\section*{HF exposure in a purged wafer carrier: limits and scaling}

\subsection*{1. Model and premises}

Oxide wafers etched in a fluorocarbon process release HF inside a closed carrier. The quantity sought is the exposure, the time integral of the HF concentration.

\begin{itemize}
\item The gas is well mixed: one number density $c(t)$ describes the free volume $V$.
\item Clean purge gas enters at constant volume flow $Q$, and mixed gas leaves at the same $Q$. Temperature and pressure are constant.
\item The walls take up HF irreversibly at the rate $Kc$, with constant conductance $K$ (volume per time). Section 5 relaxes irreversibility.
\item The wafers release HF at the rate $r(t)\ge 0$, with finite total $M=\int_0^\infty r\,dt$ in molecules.
\item At $t=0$ the carrier gas holds no HF. Section 8 relaxes this.
\item $Q\ge 0$, $K\ge 0$ and $G\equiv Q+K>0$.
\end{itemize}

The molecular balance is
\begin{equation}
V\frac{dc}{dt}=r(t)-Gc,\qquad c(0)=0. \label{bal}
\end{equation}
With the removal rate constant $\beta\equiv G/V$ its solution is
\begin{equation}
c(t)=\frac1V\int_0^t r(s)\,e^{-\beta(t-s)}\,ds. \label{conv}
\end{equation}

\subsection*{2. The exposure theorem}

First step: $c$ vanishes at late times. Split the integral in (\ref{conv}) at $s=t/2$. In the early part the exponential is at most $e^{-\beta t/2}$; in the late part it is at most 1. Hence
\begin{equation}
0\le c(t)\le \frac1V\left[M e^{-\beta t/2}+\int_{t/2}^{\infty}r\,ds\right]\longrightarrow 0 .
\end{equation}
Second step: integrate (\ref{bal}) from 0 to $t_1$. With $M(t_1)=\int_0^{t_1}r\,dt$,
\begin{equation}
G\int_0^{t_1}c\,dt=M(t_1)-Vc(t_1). \label{finite}
\end{equation}
Third step: let $t_1\to\infty$. Then
\begin{equation}
X\equiv\int_0^\infty c\,dt=\frac{M}{Q+K}. \label{thm}
\end{equation}
Neither $V$ nor the shape of $r(t)$ survives. The storage term $V\,dc/dt$ integrates to zero because the gas starts and ends empty.

The molecules divide between the two sinks in the ratio of the conductances: $QX=MQ/G$ leave with the purge and $KX=MK/G$ end on the walls.

\subsection*{3. Dimensional analysis}

Let one rate constant $\lambda$ set the time scale of release: $r=M\lambda\,\varphi(\lambda t)$ with $\int_0^\infty\varphi(u)\,du=1$. Count molecules as a dimension of their own, beside length and time. The six quantities $X,M,Q,K,V,\lambda$ then form three independent groups. For $Q>0$,
\begin{equation}
\frac{XQ}{M}=f\!\left(\frac KQ,\frac{\lambda V}{Q}\right).
\end{equation}
Dimensions alone leave the second argument in place. The balance removes it and fixes the rest:
\begin{equation}
f=\frac{1}{1+\kappa},\qquad \kappa\equiv\frac KQ .
\end{equation}
Consequences:
\begin{itemize}
\item $X$ is proportional to $M$ at every $M$, so $M$ has no crossover.
\item Scaling $Q$ and $K$ together by a factor $b$ scales $X$ by $1/b$.
\item Scaling $V$ or $\lambda$ changes the course of $c(t)$ and leaves $X$ fixed.
\end{itemize}

\subsection*{4. Purge against wall uptake}

\textbf{Small $\kappa$ (purge-dominated).} Since $1/(1+\kappa)=1-\kappa+\kappa^2/(1+\kappa)$,
\begin{equation}
X=\frac MQ\left[1-\frac KQ+O(\kappa^2)\right]. \label{smallk}
\end{equation}
\textbf{Large $\kappa$ (wall-dominated).} Exchange the roles of $Q$ and $K$:
\begin{equation}
X=\frac MK\left[1-\frac QK+O(\kappa^{-2})\right]. \label{largek}
\end{equation}
\textbf{Crossover.} The leading forms $M/Q$ and $M/K$ meet at $Q=K$, where $X$ is half of either. The local exponent shows the same point:
\begin{equation}
\frac{\partial\ln X}{\partial\ln Q}=-\frac{Q}{Q+K}.
\end{equation}
It runs from 0 at small $Q$ through $-1/2$ at $Q=K$ to $-1$ at large $Q$. Extra purge thus lowers the exposure in proportion when the purge dominates, and ceases to matter when the walls dominate.

\textbf{Error of the short forms.} From (\ref{thm}), $(M/Q)/X=1+\kappa$, and with the first correction $(M/Q)(1-\kappa)/X=1-\kappa^2$. For a relative tolerance $\epsilon$ the leading form therefore needs $Q\ge K/\epsilon$, and the corrected form needs $Q\ge K/\sqrt\epsilon$.

\subsection*{5. What sets $K$}

\textbf{Uptake probability.} Let a molecule that strikes the wall be taken up with probability $\gamma$. Assume that the gas at the wall has the bulk density and a Maxwell velocity distribution. The collision rate per area is $c\bar v/4$, so for wall area $A$
\begin{equation}
K=\frac{\gamma\bar vA}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}. \label{K}
\end{equation}
The condition $K=Q$ becomes a crossover in $\gamma$:
\begin{equation}
\gamma_\times=\frac{4Q}{\bar vA}. \label{gx}
\end{equation}
For $\gamma\ll\gamma_\times$ the exposure is $(M/Q)(1-\gamma/\gamma_\times)$. For $\gamma\gg\gamma_\times$ it is $(M/K)(1-\gamma_\times/\gamma)$, which falls as $1/(\gamma A)$ to leading order.

\textbf{Reversible uptake.} Now let captured molecules, $w(t)$ in number, either desorb with rate constant $k_d$ or become bound for good with rate constant $k_i$:
\begin{equation}
V\dot c=r-(Q+K)c+k_dw,\qquad \dot w=Kc-(k_d+k_i)w .
\end{equation}
Take $w(0)=0$, $k_d+k_i>0$ and $Q(k_d+k_i)+Kk_i>0$. The rate matrix then has negative trace and positive determinant, so both inventories decay to zero. Integrate both equations over all time and eliminate $\int w\,dt=KX/(k_d+k_i)$:
\begin{equation}
X=\frac{M}{Q+\eta K},\qquad \eta=\frac{k_i}{k_d+k_i}. \label{rev}
\end{equation}
The conductance that counts is $\eta K$, with $\eta$ the fraction of captures that end in permanent binding.
\begin{itemize}
\item $\eta\to1$: $X=(M/G)\,[1+(1-\eta)K/G+\dots]$, which returns (\ref{thm}).
\item $\eta\to0$ with $Q>0$: $X=(M/Q)\,[1-\eta K/Q+\dots]$. A wall that gives everything back delays the HF and leaves its exposure at $M/Q$.
\item The crossover $\eta_\times=Q/K$ lies within $0\le\eta\le1$ if $K\ge Q$. For $K<Q$ the carrier is purge-dominated at every $\eta$.
\end{itemize}

\subsection*{6. Where volume and kinetics do enter}

\textbf{Centroid in time.} Let the mean release time $\bar t_r=M^{-1}\int_0^\infty t\,r\,dt$ be finite. The split used in Section 2 then also gives $t\,c(t)\to0$. Multiply (\ref{bal}) by $t$, integrate, and use $\int_0^\infty t\,\dot c\,dt=-X$:
\begin{equation}
\bar t_c\equiv\frac1X\int_0^\infty t\,c\,dt=\bar t_r+\frac VG. \label{cent}
\end{equation}
A larger carrier spreads the same exposure over later times. The crossover lies at $V=G\bar t_r$: below it release sets the centroid, above it the residence time $V/G$ does.

\textbf{Peak concentration.} Equation (\ref{conv}) gives two bounds: $c\le M/V$, and $c\le r_{\max}/G$ if $r$ has a maximum $r_{\max}$. For first-order release, $r=M\lambda e^{-\lambda t}$ with $\lambda\ne\beta$,
\begin{equation}
c(t)=\frac{M\lambda}{V(\beta-\lambda)}\left(e^{-\lambda t}-e^{-\beta t}\right). \label{exp}
\end{equation}
Setting $\dot c=0$ gives $t_p=\ln(\beta/\lambda)/(\beta-\lambda)$. With $\rho\equiv\lambda/\beta=\lambda V/G$,
\begin{equation}
c_p=\frac MV\,\rho^{1/(1-\rho)}. \label{peak}
\end{equation}
The limits follow from the logarithm of (\ref{peak}):
\begin{equation}
c_p\simeq\frac{M\lambda}{G}\left[1-\rho\ln\frac1\rho\right]\ (\rho\ll1),\qquad
c_p\simeq\frac MV\left[1-\frac{\ln\rho}{\rho}\right]\ (\rho\gg1).
\end{equation}
Slow release has a peak set by removal, with no $V$ in the leading term. Fast release fills the volume before removal acts, and the peak scales as $1/V$. The two leading forms meet at $\rho=1$, where the limit of (\ref{peak}) is $M/(eV)$.

\subsection*{7. Finite window}

Let the wafers leave at time $t_1$. For first-order release the fraction of $X$ reached by then is, from (\ref{exp}),
\begin{equation}
F(t_1)=1-\frac{\beta e^{-\lambda t_1}-\lambda e^{-\beta t_1}}{\beta-\lambda}. \label{F}
\end{equation}
$F$ is unchanged when $\lambda$ and $\beta$ are exchanged, so each limit in $\beta$ yields one in $\lambda$.

\textbf{Short window.} Expanding in $t_1$,
\begin{equation}
F=\frac{\lambda\beta t_1^2}{2}\left[1-\frac{(\lambda+\beta)t_1}{3}+\dots\right]. \label{short}
\end{equation}
The leading exposure $XF=(M/V)\,\lambda t_1^2/2$ contains neither $Q$ nor $K$: removal has not yet acted, and dilution in $V$ is the control. This form reaches $X$ at
\begin{equation}
t_\times=\sqrt{\frac{2}{\lambda\beta}} .
\end{equation}

\textbf{Long window.} For $\lambda<\beta$,
\begin{equation}
1-F=\frac{\beta e^{-\lambda t_1}}{\beta-\lambda}\left[1-\frac\lambda\beta e^{-(\beta-\lambda)t_1}\right].
\end{equation}
The slower of the two rates governs the missing part.

\textbf{Fast removal or small $V$} ($\beta\to\infty$ at fixed $t_1>0$):
\begin{equation}
F=1-e^{-\lambda t_1}\left(1+\frac\lambda\beta+\dots\right). \label{fast}
\end{equation}
The leading term is the fraction released; the correction is the HF still in the gas, as (\ref{finite}) requires.

\textbf{Weak removal or large $V$} ($\beta\to0$ at fixed $t_1$). With $a\equiv t_1-(1-e^{-\lambda t_1})/\lambda$,
\begin{equation}
XF=\frac MV\left[a-\beta\left(\frac{t_1^2}{2}-\frac a\lambda\right)+\dots\right]. \label{weak}
\end{equation}
Here the exposure does depend on volume. The leading form $Ma/V$ equals $M/G$ at the crossover volume
\begin{equation}
V_\times=Ga. \label{vx}
\end{equation}

\textbf{Order of limits.} At fixed $t_1$, letting $G\to0$ gives the finite value $Ma/V$, which grows with $t_1$. Letting $t_1\to\infty$ first gives $M/G$, which diverges as $G\to0$. The theorem belongs to the second order.

\textbf{Release rate.} By the symmetry of $F$, slow release ($\lambda\to0$) gives $F\simeq\lambda\,[t_1-(1-e^{-\beta t_1})/\beta]$. Fast release ($\lambda\to\infty$) gives $F\simeq1-e^{-\beta t_1}(1+\beta/\lambda)$.

\subsection*{8. HF present at the start}

With $c(0)=c_0$ and clean purge gas, the integrated balance gains the initial inventory:
\begin{equation}
X=\frac{M+Vc_0}{Q+K}. \label{bg}
\end{equation}
Volume now enters. For $Vc_0\ll M$ the relative correction to (\ref{thm}) is $Vc_0/M$. For $Vc_0\gg M$ the exposure is $(Vc_0/G)\,[1+M/(Vc_0)]$. The crossover is $c_0=M/V$.

\subsection*{9. Numbers for a model carrier}

\textbf{Conditions.} 25 wafers of 300 mm diameter, each with one releasing face; purge $Q=80$ cm$^3$/s; 295 K; 100 kPa; window $t_1=3600$ s; HF mass 20.006 amu.

\textbf{Assumed model parameters.} Released HF per area 1 nm$^{-2}$; free volume $V=0.03$ m$^3$; wall area $A=1$ m$^2$; 0.20 permanent uptakes per million wall collisions; first-order release with $1/\lambda=1200$ s. All results below belong to this model. Concentrations are divided by the ideal-gas density $p/(k_BT)$ and given in ppm (mole fraction in parts per million).

\textbf{Conductances.} The wafers release $M$ equal to 2.93 $\mu$mol. The mean speed is 559 m/s, and (\ref{K}) gives $K=27.9$ cm$^3$/s. Thus $\kappa=0.349$, on the purge-dominated side. By (\ref{gx}) the crossover lies at 0.573 uptakes per million collisions.

\textbf{Exposure.} Equation (\ref{thm}) gives $X=667$ ppm\,s. The purge carries off 74.1 \% of the HF, and the walls keep 25.9 \%. If the walls returned all they capture, (\ref{rev}) would give 900 ppm\,s.

\textbf{Purge scan} at fixed $K$, exposures in ppm\,s:

\begin{center}
\begin{tabular}{rrrr}
$Q$ (cm$^3$/s) & $M/(Q+K)$ & $M/Q$ & $M/K$\\
\hline
20 & 1500 & 3600 & 2580\\
80 & 667 & 900 & 2580\\
320 & 207 & 225 & 2580
\end{tabular}
\end{center}

For a tolerance of 5 \% the form $M/Q$ needs a purge of at least 559 cm$^3$/s, and its corrected form needs 125 cm$^3$/s. The chosen purge lies below both, so the full expression (\ref{thm}) is the one to use.

The full exposure $M/(Q+K)$ is compared with its leading forms $M/Q$ and $M/K$ as the purge flow varies, with $K=27.9$ cm$^3$/s and $M=2.93$ $\mu$mol held fixed. It follows $M/K$ at small $Q$ and $M/Q$ at large $Q$, and stays below both throughout. The gap to the nearer form is widest at $Q=K$, where the two forms cross and the full exposure is half of either.

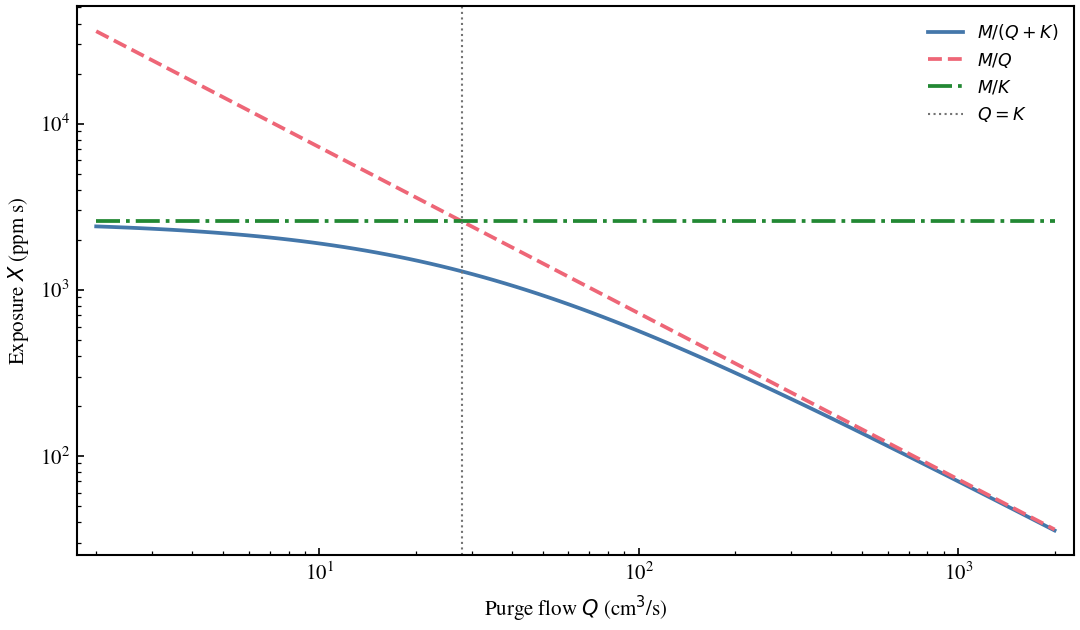

\textbf{Time course.} The residence time is $V/G=278$ s, so $\rho=0.232$: release is slower than removal. The peak is 0.358 ppm, and the centroid (\ref{cent}) lies at 1480 s. Doubling $V$ at fixed $Q$, $K$ and $\lambda$ lowers the peak to 0.286 ppm, moves the centroid to 1760 s and leaves $X$ unchanged.

\textbf{Window.} The short-window form reaches $X$ at $t_\times=817$ s. By $t_1$ the fraction of $X$ collected is 93.5 \%. The crossover volume (\ref{vx}) is 0.265 m$^3$, larger than the model carrier.

\textbf{Initial HF.} The inventory already in the gas matches that released by the wafers at $c_0=M/V$, or 2.40 ppm.

\subsection*{10. Crossovers collected}

\begin{center}
\begin{tabular}{lll}
Quantity & Condition & Meaning\\
\hline
Purge flow & $Q=K$ & $X$ from $M/K$ to $M/Q$\\
Uptake probability & $\gamma=4Q/(\bar vA)$ & $X$ from $M/Q$ to $M/K$\\
Release rate & $\lambda=G/V$ & peak from $M\lambda/G$ to $M/V$\\
Window & $t_1=\sqrt{2/(\lambda\beta)}$ & short-window form reaches $M/G$\\
Volume, fixed window & $V=Ga$ & large-volume form $Ma/V$ equals $M/G$\\
Initial HF & $c_0=M/V$ & source from wafers to initial gas
\end{tabular}
\end{center}

The first two rows change the total exposure for an initially clean carrier observed without time limit. The release-rate row changes the peak at fixed total exposure. The last three rows concern a finite window or HF present at the start.